The Friedrich–Wintgen bound state in the continuum

Student: Take two levels that each decay into the same continuum. The claim is that some superposition of them does not decay at all, although its energy lies inside that continuum. How can two decaying states add up to a stable one?

Lecturer: Their decay amplitudes can cancel, and the Friedrich–Wintgen condition says when the cancellation lasts. We derive it from four premises about the Hamiltonian H. We set ħ = 1 until we put in numbers, so that a width is both an energy and a rate.

First, there are two orthonormal discrete states |1⟩ and |2⟩. Within their span H is the time-independent matrix

H₀ = [[E₁, V], [V, E₂]],

written row by row, with real energies E₁, E₂ and a real direct coupling V.

Second, there is one channel. This means a continuum with a single state |ε⟩ at each energy ε, orthogonal to the discrete states, with ⟨ε|ε′⟩ = δ(ε − ε′) and ⟨ε|H|ε′⟩ = ε δ(ε − ε′).

Third, the couplings to the continuum are independent of energy and time:

⟨ε|H|j⟩ = wⱼ/√(2π), with w₁ = √Γ₁ and w₂ = √Γ₂.

Both Γ₁ and Γ₂ are positive. The phases of |1⟩ and |2⟩ are chosen to make w₁ and w₂ positive, and the sign of V refers to that choice.

Fourth, the continuum covers −Λ < ε < Λ, and we take the limit Λ → ∞.

Student: That Hamiltonian is Hermitian, so its eigenvalues are real. Where is a width supposed to come from?

Lecturer: From eliminating the continuum. Write the state as

|ψ⟩ = c₁|1⟩ + c₂|2⟩ + ∫ a(ε)|ε⟩ dε,

and collect c = (c₁, c₂) and w = (w₁, w₂) into columns. The mark ᵀ denotes the transpose, * the complex conjugate, and † both together. Projecting the Schrödinger equation on the discrete states and on |ε⟩ gives

i dc/dt = H₀c + (w/√(2π)) ∫ a dε,   (1)

i ∂a/∂t = εa + wᵀc/√(2π).   (2)

Let the continuum be empty at t = 0. With the integrating factor exp(iεt), equation (2) has the solution

a(ε, t) = −(i/√(2π)) ∫₀ᵗ exp(−iετ) wᵀc(t − τ) dτ.   (3)

The integral of exp(−iετ) over the band is 2 sin(Λτ)/τ. The last term of (1) therefore becomes

−i w ∫₀ᵗ [sin(Λτ)/(πτ)] wᵀc(t − τ) dτ.

Student: The kernel turns into a delta function that sits on the end of the interval. You could give it any weight you like.

Lecturer: The kernel fixes its own weight. Substitute y = Λτ. The integral then runs from 0 to Λt over sin(y)/(πy) times wᵀc(t − y/Λ). For t > 0 and smooth c, Dirichlet's theorem gives the limit as wᵀc(t) times the integral of sin(y)/(πy) from 0 to ∞, which is 1/2. The two amplitudes thus obey a closed equation,

i dc/dt = H_eff c, with H_eff = H₀ − (i/2) w wᵀ.   (4)

With the abbreviations Γ = Γ₁ + Γ₂ and g = √(Γ₁Γ₂), the matrix is

H_eff = [[E₁ − iΓ₁/2, V − ig/2], [V − ig/2, E₂ − iΓ₂/2]].

An eigenvector with eigenvalue λ evolves as exp(−iλt). We define its width as γ = −2 Im λ, so that its probability falls as exp(−γt). Level 1 on its own would have the width Γ₁, and level 2 the width Γ₂. The off-diagonal term −ig/2 is their coupling through the shared continuum.

Student: Every entry of that matrix has a negative imaginary part. I don't see how an eigenvalue can avoid having one.

Lecturer: Let H_eff c = λc with c†c = 1, and multiply from the left by c†. Since w is real,

λ = c†H₀c − (i/2)|wᵀc|².

The first term is real because H₀ is Hermitian. Hence

γ = |wᵀc|² = |√Γ₁ c₁ + √Γ₂ c₂|².   (5)

The two decay amplitudes are added before they are squared. No width is negative, and λ is real if and only if its eigenvector satisfies wᵀc = 0. In two dimensions that fixes the normalised vector up to a phase:

d = (√Γ₂, −√Γ₁)/√Γ.   (6)

Call d the dark state.

Student: Now you have proved too much. That vector exists whatever E₁, E₂ and V are, so you would have a stable state without any condition.

Lecturer: The equation wᵀd = 0 says that d loses no probability at the instant when the system is in it. To stay dark, d must also be an eigenvector. Since H_eff d = H₀d, we need H₀d = E₀d for some real E₀. The two rows of this equation read

E₁√Γ₂ − V√Γ₁ = E₀√Γ₂,

V√Γ₂ − E₂√Γ₁ = −E₀√Γ₁.

Divide the first by √Γ₂ and the second by −√Γ₁:

E₀ = E₁ − V√(Γ₁/Γ₂) = E₂ − V√(Γ₂/Γ₁).   (7)

The two expressions must agree. Multiplying both by g gives gE₁ − VΓ₁ = gE₂ − VΓ₂, or

V(Γ₁ − Γ₂) = √(Γ₁Γ₂) (E₁ − E₂).   (8)

This is the Friedrich–Wintgen condition, and we have shown that it is necessary. It is also sufficient: if (8) holds, the two expressions in (7) coincide, both rows are satisfied, and d is an eigenvector of H_eff with the real eigenvalue E₀.

Student: Doesn't that demand a coincidence among five parameters?

Lecturer: It is one real equation, so one adjustable parameter suffices. Define the level separation Δ = E₁ − E₂. For any V, Γ₁ and Γ₂, condition (8) is met at the single value

Δ₀ = V(Γ₁ − Γ₂)/g.

If V = 0 or Γ₁ = Γ₂, this is the crossing E₁ = E₂. Otherwise it lies to one side of the crossing.

Student: A real eigenvalue of an effective matrix is still not a bound state. You eliminated the continuum before you found it.

Lecturer: Then put the continuum back. Let |d⟩ = d₁|1⟩ + d₂|2⟩ with the components (6), and apply the full Hamiltonian under condition (8):

H|d⟩ = E₀|d⟩ + (wᵀd/√(2π)) ∫ |ε⟩ dε = E₀|d⟩.

So |d⟩ is an eigenstate of H with norm 1, while the continuum extends on both sides of its energy E₀. A normalisable eigenstate embedded in the continuous spectrum is what we mean by a bound state in the continuum.

Student: You assumed a real V and a single channel. Were those conveniences, or does the result depend on them?

Lecturer: It depends on both. Suppose H₀ has a complex V above the diagonal and V* below, with w still positive. Equation (5) survives, because H₀ is still Hermitian, so the candidate is still d. The first row then gives E₀ = E₁ − V√(Γ₁/Γ₂), which cannot be real unless V is.

Now suppose there is a second channel with a real coupling vector v. The same elimination adds −(i/2)vvᵀ to H_eff, and (5) becomes γ = |wᵀc|² + |vᵀc|². If v is not parallel to w, no nonzero vector in two dimensions is orthogonal to both, and both widths are positive. From here on we keep the original premises.

Student: The two levels started with widths Γ₁ and Γ₂. You cannot just make that decay disappear.

Lecturer: The other eigenstate carries it. Call the eigenvalue with the smaller width λₙ and its partner λₚ. Their sum is the trace of H_eff:

λₙ + λₚ = E₁ + E₂ − iΓ/2.

The imaginary parts give γₙ + γₚ = Γ for all values of the parameters, so the two eigenvalues cannot both be real. Under condition (8) we have λₙ = E₀. Subtracting the second form of (7) from the trace leaves

λₚ = E₁ + V√(Γ₂/Γ₁) − iΓ/2, so γₚ = Γ₁ + Γ₂.   (9)

One state has no width, and its partner has the sum of the two.

Student: Suppose I miss Δ₀ by a little. I would expect a width proportional to my error.

Lecturer: A term linear in the error would make the width negative on one side, which (5) forbids. To find the leading term, complete d to an orthonormal basis with the bright state

b = (√Γ₁, √Γ₂)/√Γ.

Since w = √Γ b, the matrix wwᵀ has a single nonzero entry in this basis, namely Γ in the bright position. In the order (d, b),

H_eff = [[E_d, u], [u, E_b − iΓ/2]].   (10)

Multiplying out the matrix elements of H₀ gives

E_d = dᵀH₀d = (Γ₂E₁ + Γ₁E₂ − 2gV)/Γ,

E_b = bᵀH₀b = (Γ₁E₁ + Γ₂E₂ + 2gV)/Γ,

u = dᵀH₀b = [gΔ − V(Γ₁ − Γ₂)]/Γ.

The dark state decays by passing through u into the bright state, and condition (8) is the statement u = 0.

Define the detuning x = Δ − Δ₀, to be varied with V, Γ₁ and Γ₂ fixed, and the dimensionless coupling q = −V/(g/2). We also need the separation

D = E_b − E_d = [(Γ₁ − Γ₂)Δ + 4gV]/Γ.

Insert Δ = Δ₀ + x and use (Γ₁ − Γ₂)² + 4g² = Γ². The part of D that is independent of x is VΓ/g = −qΓ/2, so

u = gx/Γ, D = −qΓ/2 + (Γ₁ − Γ₂)x/Γ.   (11)

The characteristic polynomial of (10) is

P(λ) = (λ − E_d)(λ − E_b + iΓ/2) − u².   (12)

With z = λ − E_d and M = D − iΓ/2, the equation P = 0 reads z(z − M) = u². Its roots are z = [M ± √(M² + 4u²)]/2. Since E_d is real, the widths are −2 Im z, and the smaller one is

γₙ = Γ/2 − |Im √(M² + 4u²)|.   (13)

This holds at every detuning.

Student: If you expand that, I object. The square root has a branch point where the two eigenvalues meet, and no power series exists there.

Lecturer: We expand about x = 0, where the roots are z = 0 and z = M. They differ by at least Γ/2 in modulus, because Im M = −Γ/2. The root z = 0 is therefore simple, and by the implicit function theorem it continues to an analytic function of x in a neighbourhood of x = 0.

Write its equation as z = −u²/(M − z). The numerator is of order x² and the denominator does not vanish at x = 0, so z is of order x². Dropping z from the denominator then changes the result at order x⁴:

z = −u²/M + O(x⁴).

Since 1/M = (D + iΓ/2)/(D² + Γ²/4), the narrow width is

γₙ = Γu²/(D² + Γ²/4) + O(x⁴).   (14)

By (11), the numerator is g²x²/Γ and the denominator is

D² + Γ²/4 = Γ²(1 + q²)/4 − q(Γ₁ − Γ₂)x + O(x²).

Expanding its reciprocal to first order in x gives

γₙ = Kx²(1 + βx) + O(x⁴),   (15)

K = 4Γ₁Γ₂/[Γ³(1 + q²)],

β = 4q(Γ₁ − Γ₂)/[Γ²(1 + q²)].

The coefficient K is positive, so the narrow width grows quadratically with the detuning as x moves away from zero. The partner has the width Γ − γₙ and loses what the narrow state gains.

Student: In scattering, a width that shrinks to zero should give an ever sharper resonance. At x = 0 you would have a pole on the real axis, and a unitary scattering matrix cannot have one.

Lecturer: Let us compute it. Take a stationary solution of (1) and (2) with real energy E. The solution of (2) with an incident wave of energy E and outgoing scattered waves is

a(ε) = δ(ε − E) + (wᵀc/√(2π))/(E − ε + i0),

where i0 is a positive imaginary part that tends to zero. By the Sokhotski–Plemelj formula, the integral of 1/(E − ε + i0) over the band is −iπ plus a principal value, and the principal value vanishes as Λ → ∞. Equation (1) becomes

(E − H₀)c = w/√(2π) − (i/2)wwᵀc,

so that c = (E − H_eff)⁻¹w/√(2π), with the same H_eff as before. The on-shell transition amplitude is T = wᵀc/√(2π). For energy-normalised states the scattering matrix is S = 1 − 2πiT, hence

S(E) = 1 − i wᵀ(E − H_eff)⁻¹w.

In the basis (d, b) the vector w is (0, √Γ), and the bright diagonal element of the inverse is (E − E_d)/P(E). Subtracting iΓ(E − E_d) from P(E) reverses the sign of its imaginary part, so

S(E) = 1 − iΓ(E − E_d)/P(E) = P(E)*/P(E)

= (E − λₙ*)(E − λₚ*)/[(E − λₙ)(E − λₚ)].   (16)

Thus |S| = 1, and each pole has a zero at its mirror image in the real axis. As x → 0, the narrow pole and its zero meet at E₀ and cancel. What remains, continued through E = E₀, is

S(E) = (E − E_b − iΓ/2)/(E − E_b + iΓ/2).

This is a single resonance of width Γ. The bound state has dropped out of the scattering matrix.

Student: If an incident wave cannot reach it, how can it ever be populated?

Lecturer: By starting in a discrete level. Take x = 0 and c(0) = (1, 0), which is √(Γ₂/Γ) d + √(Γ₁/Γ) b. The matrix (10) is now diagonal, so

c(t) = √(Γ₂/Γ) exp(−iE₀t) d + √(Γ₁/Γ) exp(−iE_b t − Γt/2) b.   (17)

Because d and b are orthonormal, the probability of remaining in the discrete states is

N(t) = c†c = Γ₂/Γ + (Γ₁/Γ) exp(−Γt).   (18)

The fraction Γ₂/Γ is trapped. By (6), it ends up as a population Γ₂²/Γ² in level 1 and Γ₁Γ₂/Γ² in level 2.

Student: Then the continuum must receive the rest. If your factor 1/2 in (4) were wrong, the probabilities would not add up.

Lecturer: Equation (17) gives wᵀc(t) = √Γ₁ exp(−iE_b t − Γt/2). Insert this in (3) and let t → ∞:

|a(ε)|² = Γ₁/{2π[(ε − E_b)² + Γ²/4]}.

This is a Lorentzian of full width Γ at half maximum. Its integral over ε is Γ₁/Γ, and together with the trapped Γ₂/Γ it makes 1.

Student: Now apply it to two levels of sodium. Bound levels of an atom lie below the continuum, and their separation is not yours to adjust.

Lecturer: Two lasers supply both the decay and the adjustment. Model the Na atom as one spinless electron in a central potential, with two s levels of energies W₁ and W₂. Apply two fields Fⱼ cos(ωⱼt), polarised along the same axis, whose frequencies lift the two levels to nearly the same continuum energy. The second laser thereby embeds the second level in the continuum that the first laser reaches from the first level. This is laser-induced continuum structure.

The premises of this model are the dipole and rotating-wave approximations, constant field amplitudes after t = 0, a flat continuum as before, and no spontaneous emission. Each laser ionises its own level and no other, and drives no transitions within the continuum. By the dipole selection rules both s levels then feed the p continuum with zero angular momentum about the polarisation axis, so there is one channel.

Let μⱼ be the dipole matrix element from level j to the energy-normalised continuum. The absorption term of the interaction is −(μⱼFⱼ/2) exp(−iωⱼt). Define cⱼ as the amplitude of level j multiplied by exp(−iωⱼt). This removes the time dependence from the coupling and adds ωⱼ to the energy of the level. We recover (1) and (2) with

Eⱼ = Wⱼ + ωⱼ, Γⱼ = 2π|μⱼFⱼ/2|².

Any light shifts are counted in Wⱼ. The coupling V stands for two-photon transitions between the levels through off-resonant states, and we take it as a real parameter, specified by q. The intensities set the widths. The separation Δ = W₁ − W₂ + ω₁ − ω₂ is the two-photon detuning, which we scan with a laser frequency while holding V and the widths fixed.

Student: Then give me numbers. How much is trapped, and how closely must I tune?

Lecturer: Restore ħ and quote each energy divided by Planck's constant h. Assume Γ₁/h = 100 MHz, Γ₂/h = 400 MHz and q = 3. These three values are assumed, so the results belong to the model and are not data for sodium.

They give g/h = 200 MHz and V/h = −300 MHz. Condition (8) is met at Δ₀/h = 450 MHz. By (7), the bound state lies at (E₀ − E₁)/h = 150 MHz. By (9), its partner lies at (Re λₚ − E₁)/h = −600 MHz, with the width Γ/h = 500 MHz and the lifetime ħ/Γ = 0.318 ns.

Start in level 1 and leave the lasers on for t = 10 ns. With the first laser alone, the probability of escaping ionisation is exp(−Γ₁t/ħ) = 0.00187. With both lasers on and x = 0, equation (18) gives 0.800. The trapped populations are 0.640 in level 1 and 0.160 in level 2.

Away from x = 0, the narrow width from (13), its quadratic approximation, the approximation (15) and the lifetime from (13) are:

x/h (MHz) | γₙ/h (kHz) | Kx²/h (kHz) | Kx²(1 + βx)/h (kHz) | ħ/γₙ (ns)
−80 | 917.7 | 819.2 | 913.6 | 173
−20 | 52.69 | 51.20 | 52.67 | 3020
20 | 49.74 | 51.20 | 49.73 | 3200
80 | 729.3 | 819.2 | 724.8 | 218

Student: Equal and opposite detunings give different widths. That is not a parabola.

Lecturer: The leading asymmetry is the cubic term of (15). Here q is positive and Γ₁ is smaller than Γ₂, so β is negative and the width is smaller on the positive side. With that term included, (15) agrees with (13) to within 1 percent in all four rows. At x/h = 20 MHz the narrow state outlives its partner by a factor of 1.01 × 10⁴. At x = 0 its width is zero, and the partner carries the whole 500 MHz.

The narrow width γₙ/h from (13) is plotted against the detuning x/h, together with the parabola Kx² and the approximation (15), for Γ₁/h = 100 MHz, Γ₂/h = 400 MHz and q = 3. It touches zero at x = 0, where the state is bound, and lies above the parabola for negative x and below it for positive x. The cubic term of (15) captures this asymmetry well beyond the detunings in the table, although (15) falls below the exact width towards both ends of the range.

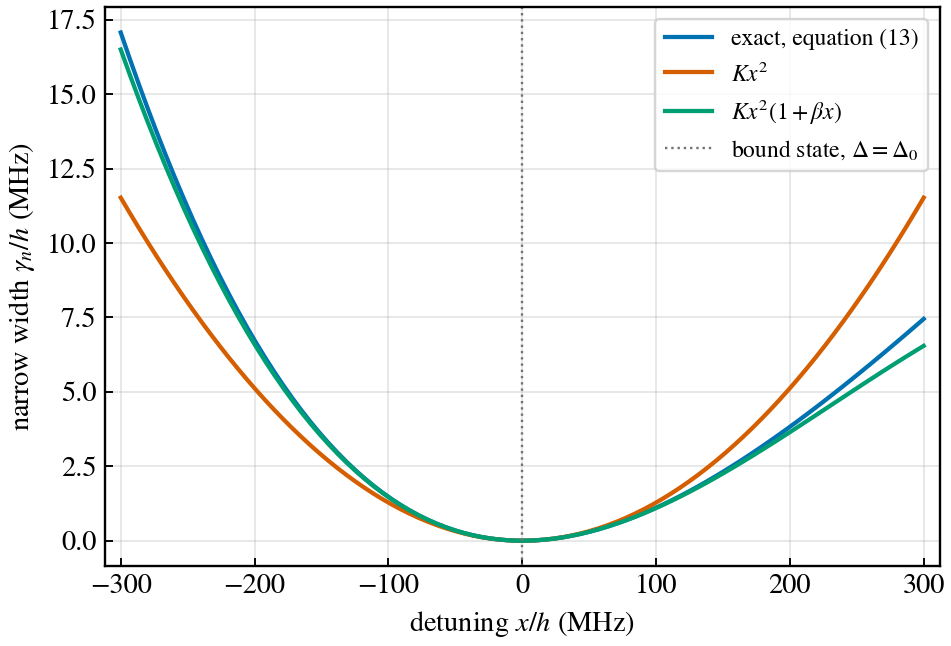

